# From polarisable molecules to rigid dipoles, and back to Clausius–Mossotti

**Conventions.** Gaussian units are used, so a polarisability is a volume. Write $\beta=1/kT$. The model is classical, with number density $\rho$ and hard spheres of diameter $\sigma$. Molecule $i$ has an axis $\mathbf u_i$, a permanent dipole $\mu\mathbf u_i$, an isotropic polarisability $\alpha$ and a total dipole $\mathbf m_i$. Outside the hard cores the energy is

$$U=\sum_i\frac{(\mathbf m_i-\mu\mathbf u_i)^2}{2\alpha}-\sum_{i<j}\mathbf m_i\cdot\frac{\mathsf D_{ij}}{r_{ij}^3}\cdot\mathbf m_j,\qquad \mathsf D=3\hat{\mathbf r}\hat{\mathbf r}-\mathsf 1 .$$

All values of $\mathbf m_i$ have equal a priori weight. No external field acts unless one is named, so the distribution $f(\mathbf m)$ of total dipoles is isotropic.

The mean spherical approximation (MSA) treats each value of $\mathbf m$ as a species. It sets $h=-1$ for $r<\sigma$ and $c=\beta\,\mathbf m_1\cdot\mathsf D\cdot\mathbf m_2/r^3$ for $r>\sigma$. Here $h$ and $c$ are the total and direct correlation functions in the Ornstein–Zernike equation.

## Problem 1. One number represents the whole distribution

Show that the MSA correlations depend on $f(\mathbf m)$ through $m_e^2=\langle m^2\rangle$.

**Stop and predict.** The closure is bilinear in the two dipoles. Which average of $\mathbf m_3$ appears when a third molecule is integrated over?

**Solution.** Try

$$h=h_0(r)+\frac{\mathbf m_1\cdot\mathsf h(\mathbf r)\cdot\mathbf m_2}{m_e^2},\qquad c=c_0(r)+\frac{\mathbf m_1\cdot\mathsf c(\mathbf r)\cdot\mathbf m_2}{m_e^2}.$$

The Ornstein–Zernike integral averages over $\mathbf m_3$. Isotropy gives $\langle\mathbf m_3\rangle=0$, which removes the cross terms, and $\langle\mathbf m_3\mathbf m_3\rangle=m_e^2\,\mathsf 1/3$. The scalar part is the hard-sphere problem. The tensor part is

$$\mathsf h=\mathsf c+\frac{\rho}{3}\,\mathsf c*\mathsf h,\qquad \mathsf h=0\ (r<\sigma),\qquad \mathsf c=\beta m_e^2\,\frac{\mathsf D}{r^3}\ (r>\sigma),$$

where the star is a convolution. Rigid dipoles of magnitude $m_e$ obey the same equations. The polarisable fluid therefore maps onto that rigid fluid, and what remains is to find $m_e$.

## Problem 2. The field that a dipole makes for itself

Write $\mathsf h=h_\Delta(r)\mathsf 1+h_D(r)\mathsf D$ and $\kappa=\int_\sigma^\infty h_D(r)\,dr/r$. Find the mean field on a molecule whose dipole is held at $\mathbf m$.

**Stop and predict.** Will this field be linear in $\mathbf m$, or will it saturate?

**Solution.** The neighbours are distributed with density $\rho f(\mathbf m_2)(1+h)$. The parts without $\mathbf m$ vanish because $\langle\mathbf m_2\rangle=0$. The rest gives

$$\langle\mathbf E\rangle_{\mathbf m}=\frac{\rho}{3}\int d\mathbf r\,\frac{\mathsf D}{r^3}\cdot(h_\Delta\mathsf 1+h_D\mathsf D)\cdot\mathbf m .$$

The angular average of $\mathsf D$ is zero. That of $\mathsf D\cdot\mathsf D=3\hat{\mathbf r}\hat{\mathbf r}+\mathsf 1$ is $2\,\mathsf 1$. With the packing fraction $\eta=\pi\rho\sigma^3/6$ and $\xi=\kappa\eta$,

$$\langle\mathbf E\rangle_{\mathbf m}=C\mathbf m,\qquad C=\frac{8\pi\rho\kappa}{3}=\frac{16\,\xi}{\sigma^3}.$$

The field is linear within the MSA.

## Problem 3. Renormalised dipole and polarisability

Find the distribution of $\mathbf m$ for a fixed axis $\mathbf u$, and from it $m_e$.

**Stop and predict.** The field is $C\mathbf m$. Is the energy gained $Cm^2$ or half of it?

**Solution.** Integrate the Boltzmann factor over all other molecules and call the result $Z(\mathbf m)$, leaving out the internal energy of the chosen molecule. Differentiating the interaction energy gives $\nabla_{\mathbf m}\ln Z=\beta\langle\mathbf E\rangle_{\mathbf m}=\beta C\mathbf m$. Hence $Z\propto\exp(\beta Cm^2/2)$: the factor is one half, because the field grows with the dipole. The distribution is

$$w(\mathbf m|\mathbf u)\propto\exp\left\{-\beta\left[\frac{(\mathbf m-\mu\mathbf u)^2}{2\alpha}-\frac{Cm^2}{2}\right]\right\}.$$

For $\alpha C<1$ it can be normalised. Completing the square turns the bracket into $(\mathbf m-\mu'\mathbf u)^2/2\alpha'$ plus a constant, with

$$\boxed{\frac{\mu'}{\mu}=\frac{\alpha'}{\alpha}=\frac{1}{1-\alpha C}}$$

For $\mu=0$ this is read as $\mu'=0$ together with the equation for $\alpha'$. The mean dipole is $\mu'\mathbf u$, and each Cartesian component has variance $\alpha'kT$. Therefore

$$\boxed{m_e^2=\mu'^2+3\alpha'kT}$$

## Problem 4. Closing the equations

Find the equation that determines $\xi$.

**Stop and predict.** In Fourier space the tensor equation has one direction along $\mathbf k$ and two across it. How many different scalar problems result?

**Solution.** There are two. The Fourier transform of $h_D\mathsf D$ is $(3\hat{\mathbf k}\hat{\mathbf k}-\mathsf 1)\tilde h_D$, where

$$\tilde h_D(k)=-4\pi\int_0^\infty r^2j_2(kr)h_D\,dr .$$

The longitudinal and transverse parts are $\tilde h_L=\tilde h_\Delta+2\tilde h_D$ and $\tilde h_T=\tilde h_\Delta-\tilde h_D$. The same holds for $c$, and each part obeys a scalar Ornstein–Zernike equation with density $\rho/3$.

Since $j_2(x)=3j_1(x)/x-j_0(x)$, the function $\tilde h_D$ is also the ordinary three-dimensional transform of

$$\hat h_D(r)=h_D(r)-3\int_r^\infty\frac{h_D(s)}{s}\,ds .$$

This step has two consequences:

- Inside the core $\hat h_D=-3\kappa$, so $h_L=-6\kappa$ and $h_T=3\kappa$.
- Outside the core the tail $\beta m_e^2/r^3$ of $c_D$ gives $\hat c_D=0$, so $c_L=c_T=0$.

These are Percus–Yevick hard-sphere conditions after rescaling. Put $h_L=6\kappa\,h^{PY}$ and $c_L=6\kappa\,c^{PY}$, which gives hard spheres at density $2\kappa\rho$. The factor $-3\kappa$ in the transverse case gives density $-\kappa\rho$, for which the solution is continued analytically from zero density.

For packing fraction $\eta$ and $x=r/\sigma<1$, the Percus–Yevick solution is

$$c^{PY}=-\lambda_1-6\eta\lambda_2x-\tfrac12\eta\lambda_1x^3,\quad \lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\quad \lambda_2=-\frac{(1+\eta/2)^2}{(1-\eta)^4}.$$

Its integral gives $1-\rho\,\tilde c^{PY}(0)=q(\eta)$ with $q(x)=(1+2x)^2/(1-x)^4$. Hence, as $k\to0$,

$$1-\frac{\rho}{3}\tilde c_L=q(2\xi),\qquad 1-\frac{\rho}{3}\tilde c_T=q(-\xi).$$

The dipolar tail fixes the difference of the two. Because $\int_0^\infty j_2(x)\,dx/x=1/3$, the limit is $\tilde c_D\to-4\pi\beta m_e^2/3$, and $\tilde c_L-\tilde c_T=3\tilde c_D$. Therefore

$$\boxed{q(2\xi)-q(-\xi)=3y,\qquad 3y=\frac{4\pi\rho\beta m_e^2}{3}=4\pi\rho\left(\alpha'+\frac{\beta\mu'^2}{3}\right)}$$

The branch that starts at $\xi=0$ has $0\le\xi<1/2$. Together with $C=16\xi/\sigma^3$ and Problem 3, the set is closed.

**Check.** For weak coupling $h_D=\beta m_e^2/r^3$ outside the core, so $\kappa=\beta m_e^2/3\sigma^3$ and $24\,\xi=3y$. The expansion $q(x)=1+8x+\dots$ gives the same.

## Problem 5. The permittivity

Express $\varepsilon$ through $\xi$.

**Stop and predict.** Which part of the correlations avoids any correction for the macroscopic field of the dipoles?

**Solution.** The transverse part. The electrostatic field of the dipoles is longitudinal, so a weak applied transverse field is the macroscopic field itself. Linear response as $k\to0$ gives

$$\varepsilon-1=4\pi\beta\rho\,\frac{m_e^2}{3}\left(1+\frac{\rho}{3}\tilde h_T\right)=\frac{3y}{q(-\xi)},$$

because $1+\rho\tilde h_T/3=1/(1-\rho\tilde c_T/3)$. Inserting $3y$ from Problem 4,

$$\varepsilon=\frac{q(2\xi)}{q(-\xi)}.$$

## Problem 6. Non-polar molecules and Clausius–Mossotti

Set $\mu=0$ and define the deviation $\delta$ by

$$\frac{\varepsilon-1}{\varepsilon+2}=\frac{4\pi\rho\alpha}{3}(1+\delta).$$

Find $\delta$, and its leading term for small $a=\alpha/\sigma^3$ at fixed $\eta$.

**Stop and predict.** Problem 3 gives $\alpha'>\alpha$ for $C>0$. Must $\delta$ then be positive?

**Solution.** Let $f=q(2\xi)-q(-\xi)$ and $g=q(2\xi)+2q(-\xi)$. For $\mu=0$ the closure is $f=4\pi\rho\alpha'$, so $(\varepsilon-1)/(\varepsilon+2)=f/g$ yields

$$1+\delta=\frac{\alpha'}{\alpha}\,\frac{3}{g}.$$

The first factor raises the result and the second can lower it, so the sign is open. With $4\pi\rho\alpha=24\,\eta a$ the closure reads

$$24\,\eta a=(1-16a\xi)f(\xi).$$

Eliminating $a$ leaves

$$1+\delta=\frac{3+2\xi f/\eta}{g}.$$

Now expand $q(x)=1+8x+30x^2+\dots$. This gives $f=24\,\xi+\dots$ and $g=3+6\cdot30\,\xi^2+\dots$; the linear terms in $g$ cancel. Thus $\delta=4\xi^2(4/\eta-15)+\dots$. The closure gives $\xi=\eta a+\dots$, and so

$$\boxed{\delta=4\eta a^2(4-15\eta)+O(a^3)}$$

To this order $\delta$ is positive below $\eta=4/15$ and negative above it.

**Check with two molecules.** An isolated pair of induced point dipoles has polarisability $\alpha/(1-2\alpha/r^3)$ per molecule along the line of centres and $\alpha/(1+\alpha/r^3)$ across it. The orientational mean exceeds $\alpha$ by $2\alpha^3/r^6$ to leading order. The second dielectric virial coefficient then contributes $\rho\int_\sigma^\infty4\pi r^2(2\alpha^2/r^6)\,dr=8\pi\rho\alpha^2/3\sigma^3=16\,\eta a^2$ to $\delta$. This is the term linear in $\eta$ above.

## Problem 7. A model of liquid methane

The tetrahedral symmetry of CH$_4$ leaves no vector invariant, so $\mu=0$. It also makes the polarisability tensor isotropic. Take the assumed model parameters $\sigma=$ 3.7 Å, $\alpha=$ 2.6 Å$^3$ and $\rho=$ 16 nm$^{-3}$, at a temperature of 110 K. Find the deviation from Clausius–Mossotti.

**Stop and predict.** Compute $\eta$ and compare it with $4/15$. What sign do you expect for $\delta$?

**Solution.** The packing fraction is $\eta=$ 0.424, above $4/15$, so the leading term is negative. The full closure decides the matter.

*Is there a single root?* Here $a=$ 0.0513, which is below $1/16$. All Taylor coefficients of $q$ are positive, hence so are those of $f$ from the linear term on, and $\xi f'\ge f$. For $a<1/16$ and $0<\xi<1/2$ one has $1-16a\xi>1/2>16a\xi$. The derivative of $(1-16a\xi)f$ is then positive. This product rises from zero without bound as $\xi\to1/2$, so the closure has one root on the branch.

*The root and what follows from it.*

| Quantity | Value |
|---|---|
| $\xi$ | 0.0203 |
| $\alpha'/\alpha=1/(1-\alpha C)$ | 1.017 |
| $3/g$ | 0.9744 |
| $\varepsilon$ from the renormalised theory | 1.626 |
| $\varepsilon$ from Clausius–Mossotti | 1.633 |
| $\delta$ | −0.905 % |

The renormalised polarisability exceeds $\alpha$, yet the correlation factor $3/g$ outweighs it. The model's permittivity lies below the Clausius–Mossotti value.

**Stop and predict.** Dilute the same model to half and to a quarter of its density. Does the sign survive?

Solving the closure again gives:

| Density | $\eta$ | $\delta$, full closure | $\delta$, leading term |
|---|---|---|---|
| $\rho/4$ | 0.106 | 0.267 % | 0.269 % |
| $\rho/2$ | 0.212 | 0.187 % | 0.183 % |
| $\rho$ | 0.424 | −0.905 % | −1.06 % |

The sign changes on dilution. The full closure has a zero of $\delta$ at $\eta=$ 0.271, while the leading term puts it at $4/15=$ 0.267.

Packing fraction $\eta$ is varied in the plot of $\delta$, with $\alpha$ and $\sigma$ held fixed so that $a=$ 0.0513. Both the full closure and the leading term first rise above the Clausius–Mossotti line, then turn over and cross it at nearly the same $\eta$. At the packing fraction of the liquid model, the leading term overstates the negative deviation.

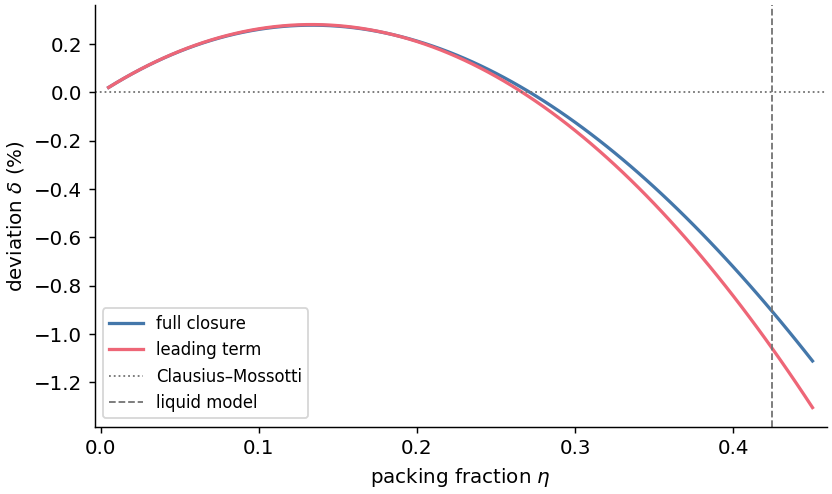

*The equivalent rigid dipole.* With $\mu'=0$, $m_e=\sqrt{3\alpha'kT}$, which is 0.347 D for this model. A fluid without permanent dipoles thus has the MSA dipolar correlations of a fluid of rigid dipoles of this size. At fixed density $m_e$ grows as $\sqrt T$, but $\beta m_e^2=3\alpha'$ does not contain $T$. Hence $\xi$, $\varepsilon$ and $\delta$ are independent of temperature at fixed density in this model.